RESISTANCE WINDOW OF AN AREA-SCALED SCHOTTKY CELL FROM DONOR REDISTRIBUTION

PROBLEM

A model memory cell has an oxygen-deficient Ta₂O₅ film under an Ir electrode. Oxygen vacancies act as donors. Each ionised donor carries charge +q. Switching exchanges donors between a layer of thickness d directly under the electrode and the rest of the film. The donor density in this layer is uniform and has two values:

• state 1: N₁ = 1 × 10²⁰ cm⁻³
• state 2: N₂ = 3 × 10²⁰ cm⁻³

Given conditions:
• layer thickness d = 6 nm
• read temperature T = 100 K, read bias V → 0
• two square cells, with sides 100 nm and 200 nm

Assumed model parameters:
• barrier height φ_B = 0.8 eV, from the Fermi level to the conduction-band edge at the interface
• effective mass m = 0.3 mₑ, isotropic
• relative permittivity ε_r = 25, so ε = ε_r ε₀

All numerical results below belong to this model.

Find:
(a) the depletion width and the tunnelling energy E₀₀ in each state;
(b) the low-temperature limit of R₁/R₂;
(c) R₁/R₂ at the read temperature;
(d) the contact resistances of both cells, and the number of donors moved;
(e) the density N₁* that gives a low-temperature ratio of 1000 against the same N₂;
(f) the loss of low-temperature window when N₁ rises by 5 % during retention.

CONVENTIONS AND PREMISES

q > 0 is the elementary charge. Energies are in joules in the formulas and are quoted in eV or meV. x runs from the interface (x = 0) into the film. R = 1/(dI/dV) at V = 0 is the contact resistance; the resistance of the neutral film is not included.

P1. The contact is laterally uniform in both states.
P2. All donors in 0 < x < W are ionised. The film is neutral for x > W. The depletion width W is smaller than d.
P3. The Fermi level lies at the conduction-band edge of the neutral film in both states. This level is the zero of energy.
P4. φ_B is the same in both states. Image-force lowering is left out.
P5. Transport is elastic and conserves the momentum parallel to the interface. The metal has a state for each incident electron.
P6. The transmission is the WKB exponential below the barrier top, and 1 above it.

SOLUTION

1. Barrier shape

Poisson's equation for the electron potential energy U in the depletion layer:

d²U/dx² = q²N/ε

Boundary conditions: U = 0 and dU/dx = 0 at x = W. Integrating twice:

U(x) = (q²N/2ε)(W − x)²

Setting U(0) = φ_B:

W = √(2εφ_B/(q²N))
U(x) = φ_B(1 − x/W)²

Inputs in SI units:
ε = 2.21 × 10⁻¹⁰ F/m
φ_B = 1.28 × 10⁻¹⁹ J
m = 2.73 × 10⁻³¹ kg

Depletion widths:
W₁ = 4.70 nm
W₂ = 2.71 nm

Both are smaller than d = 6 nm, as P2 requires.

2. Tunnelling exponent

Let E be the energy of the motion normal to the interface. For 0 < E < φ_B the transmission is exp(−S), with

S(E) = (2/ħ) ∫ √(2m[U(x) − E]) dx, taken over the region where U > E.

Put s = 1 − x/W and η = E/φ_B. Then dx = −W ds, and the turning point is s = √η:

S = (2W√(2mφ_B)/ħ) ∫ √(s² − η) ds, from s = √η to s = 1.

An antiderivative of the integrand is

½[s√(s² − η) − η ln(s + √(s² − η))].

Inserting the limits gives ½g(η), where

g(η) = √(1 − η) − η ln[(1 + √(1 − η))/√η].

The prefactor follows from W:

W√(2mφ_B)/ħ = (2φ_B/(qħ))√(mε/N) = φ_B/E₀₀

with

E₀₀ = (qħ/2)√(N/(mε)).

Hence

S(E) = a g(E/φ_B), a = φ_B/E₀₀.

Units of E₀₀: N/(mε) has the unit m⁻³/(kg·F·m⁻¹) = 1/(kg·m²·F). With F = C²/J and J = kg·m²/s², its square root has the unit 1/(C·s). Multiplication by qħ, in C·J·s, leaves J.

Values:
E₀₀(N₁) = 67.8 meV, a₁ = 11.80
E₀₀(N₂) = 117 meV, a₂ = 6.813

At the Fermi level, E → 0 and g → 1. The transmission there is exp(−φ_B/E₀₀).

The thermal energy is kT = 8.62 meV. The ratio E₀₀/kT is 7.87 in state 1 and 13.6 in state 2.

3. Low-bias conductance

Each parallel momentum and spin is one channel. Its linear conductance is (q²/h) ∫ 𝒯(E)(−∂f/∂E_tot) dE. Here 𝒯 is the transmission, E_tot = E + E∥, and

f(E_tot) = 1/[1 + exp(E_tot/kT)].

The bias dependence of 𝒯 drops out at V = 0, because it multiplies a difference of Fermi functions that vanishes there.

The number of parallel states per area, energy and spin is m/(2πħ²). With two spins:

G/A = 2(q²/h)(m/(2πħ²)) ∫ dE 𝒯(E) ∫ dE∥ (−∂f/∂E_tot)

Both integrals start at zero. The inner one equals f(E). With h = 2πħ:

G/A = (q²m/(2π²ħ³)) ∫ 𝒯(E) f(E) dE, from E = 0 to ∞.

Put E = kT y and take out the Fermi-level transmission:

G/A = (q²m kT/(2π²ħ³)) e^(−a) Λ

Λ = ∫ exp{a[1 − g(kT y/φ_B)]}/(1 + e^y) dy + e^a ln(1 + e^(−φ_B/kT))

The integral runs from y = 0 to y = φ_B/kT. The last term is the flow above the barrier top. Λ is a pure number.

The resistance–area product is therefore

RA = (2π²ħ³/(q²m kT)) e^a/Λ.

Its unit is Ω·m², since q²m kT/ħ³ has the unit C²/(J·s·m²) = S/m².

4. Resistance ratio

The common prefactor and the area cancel:

ln(R₁/R₂) = φ_B[1/E₀₀(N₁) − 1/E₀₀(N₂)] − ln(Λ₁/Λ₂)

The first term comes from the transmission at the Fermi level. The second comes from the thermal spread of the electrons.

Low-temperature limit, at fixed N and φ_B:
• For each fixed y, kT y/φ_B → 0 and g → 1. The integrand of Λ tends to 1/(1 + e^y).
• Since g ≥ 0, the integrand is bounded by e^a/(1 + e^y), which is integrable and independent of T.
• By dominated convergence the integral tends to ∫ dy/(1 + e^y) = ln 2, from y = 0 to ∞.
• The term for flow above the barrier tends to zero.

Thus Λ₁ and Λ₂ both tend to ln 2, and

ln(R₁/R₂) → φ_B[1/E₀₀(N₁) − 1/E₀₀(N₂)] as T → 0.

This is the field-emission formula for the window. Each resistance diverges as 1/T in this limit, while their ratio stays finite.

Sign of the thermal term:

dg/dη = −ln[(1 + √(1 − η))/√η] < 0 for 0 < η < 1.

So g falls from 1 to 0, and 1 − g is positive for η > 0. Λ therefore increases with a. From N₁ < N₂ follow a₁ > a₂ and Λ₁ > Λ₂. At T > 0 the thermal term lowers the ratio below its low-temperature limit.

5. Numbers for the ratio: parts (b) and (c)

Low-temperature limit:

ln(R₁/R₂) = 0.80 eV × [1/(0.06779 eV) − 1/(0.1174 eV)] = 4.987
R₁/R₂ = 147

At T = 100 K:

Λ₁ = 1.218, Λ₂ = 0.9386
ln(Λ₁/Λ₂) = 0.261
ln(R₁/R₂) = 4.726
R₁/R₂ = 113

Check: numerical integration of √(U − E) over the barrier, followed by numerical integration over energy, gives ln(R₁/R₂) = 4.726 without use of g, a or Λ.

6. Resistances and donors moved: part (d)

Resistance–area products at T = 100 K:

(RA)₁ = 0.00261 Ω·cm²
(RA)₂ = 2.32 × 10⁻⁵ Ω·cm²

Division by the cell area gives:

Side 100 nm, A = 1.00 × 10⁻¹⁰ cm²:
R₁ = 2.61 × 10⁷ Ω
R₂ = 2.32 × 10⁵ Ω

Side 200 nm, A = 4.00 × 10⁻¹⁰ cm²:
R₁ = 6.54 × 10⁶ Ω
R₂ = 5.79 × 10⁴ Ω

Both resistances scale as 1/A. Their ratio is the same in both cells.

The exchange between the states moves, per area,

(N₂ − N₁)d = 1.20 × 10¹⁴ cm⁻².

This is 12000 donors in the smaller cell and 48000 donors in the larger one. The number of moved donors scales with A; the resistance ratio does not.

7. Density for a chosen window: part (e)

Let M = 1000 be the required low-temperature ratio. The field-emission formula gives

1/E₀₀* = 1/E₀₀(N₂) + (ln M)/φ_B.

Inverting the definition of E₀₀:

N₁* = 4mε(E₀₀*)²/(q²ħ²)

Values:
E₀₀* = 58.3 meV
N₁* = 7.40 × 10¹⁹ cm⁻³

The depletion width becomes W* = 5.47 nm. It is still smaller than d, so P2 holds.

At T = 100 K the same density has Λ* = 1.362. The ratio is then

M Λ₂/Λ* = 689.

It lies below M because N₁* < N₂ implies Λ* > Λ₂.

The window narrows steeply as N₁ rises and closes at N₁ = N₂; below N₂ the thermal term lowers it, more strongly at 300 K than at 100 K. The figure shows R₁/R₂ against N₁ for these two temperatures and for the limit T → 0, with N₂ = 3 × 10²⁰ cm⁻³, φ_B = 0.8 eV, m = 0.3 mₑ and ε_r = 25 held fixed. The low-temperature curve reaches the required ratio M at N₁*, where both curves for finite temperature lie below M.

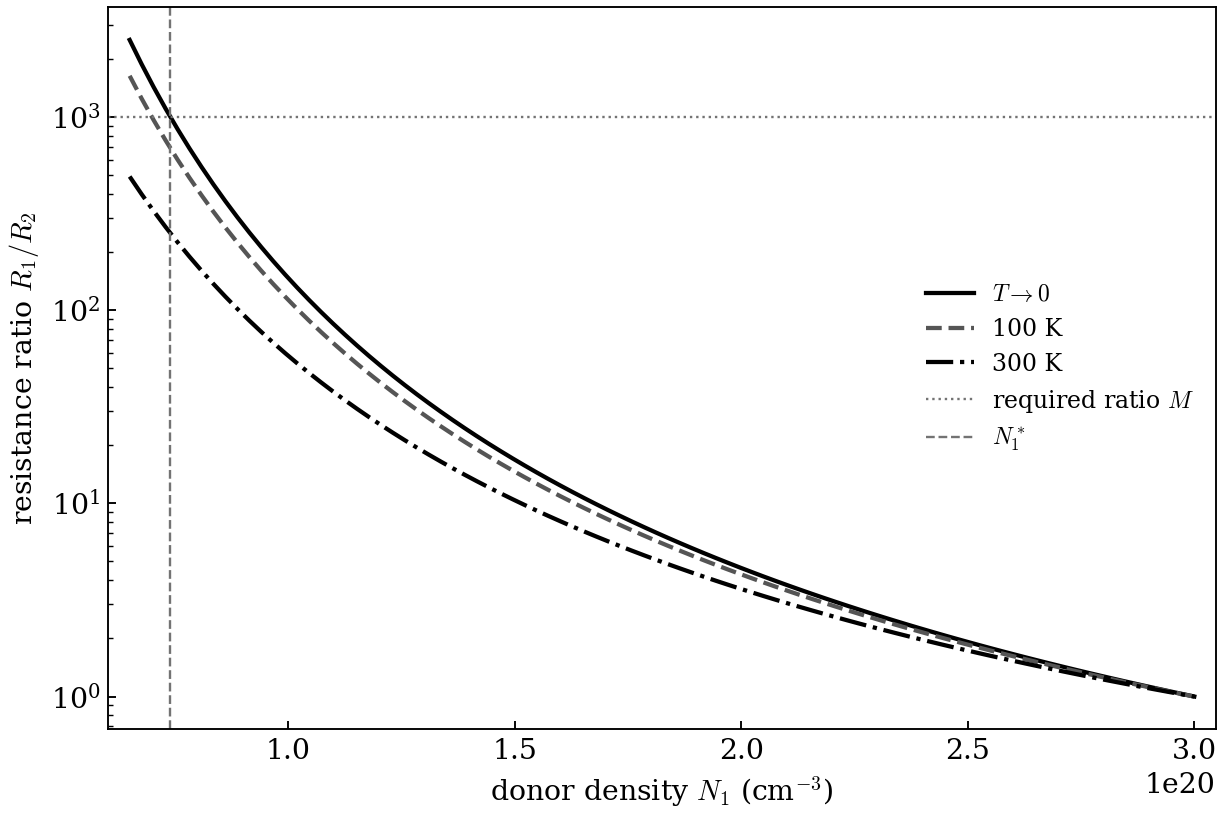

8. Retention: part (f)

Let N₁ rise to N₁(1 + δ), with δ = 5 %, while N₂ remains the reference density. Since a is proportional to N^(−1/2), the low-temperature window changes by

Δln(R₁/R₂) = −a₁[1 − 1/√(1 + δ)] = −0.284.

The ratio falls from 147 to 110, a factor of 0.752.

For small δ the derivative gives

∂ln(R₁/R₂)/∂ln N₁ = −a₁/2 = −5.90.

The fractional loss of window per fractional rise of N₁ is thus half the tunnelling exponent of state 1. A higher barrier or a lower N₁ raises both the window and this sensitivity.

RESULTS

(a) W₁ = 4.70 nm, W₂ = 2.71 nm; E₀₀(N₁) = 67.8 meV, E₀₀(N₂) = 117 meV.
(b) R₁/R₂ → 147 as T → 0.
(c) R₁/R₂ = 113 at 100 K.
(d) For the 100 nm cell: R₁ = 2.61 × 10⁷ Ω, R₂ = 2.32 × 10⁵ Ω, with 12000 donors moved. For the 200 nm cell: R₁ = 6.54 × 10⁶ Ω, R₂ = 5.79 × 10⁴ Ω, with 48000 donors moved.
(e) N₁* = 7.40 × 10¹⁹ cm⁻³.
(f) The low-temperature window is multiplied by 0.752.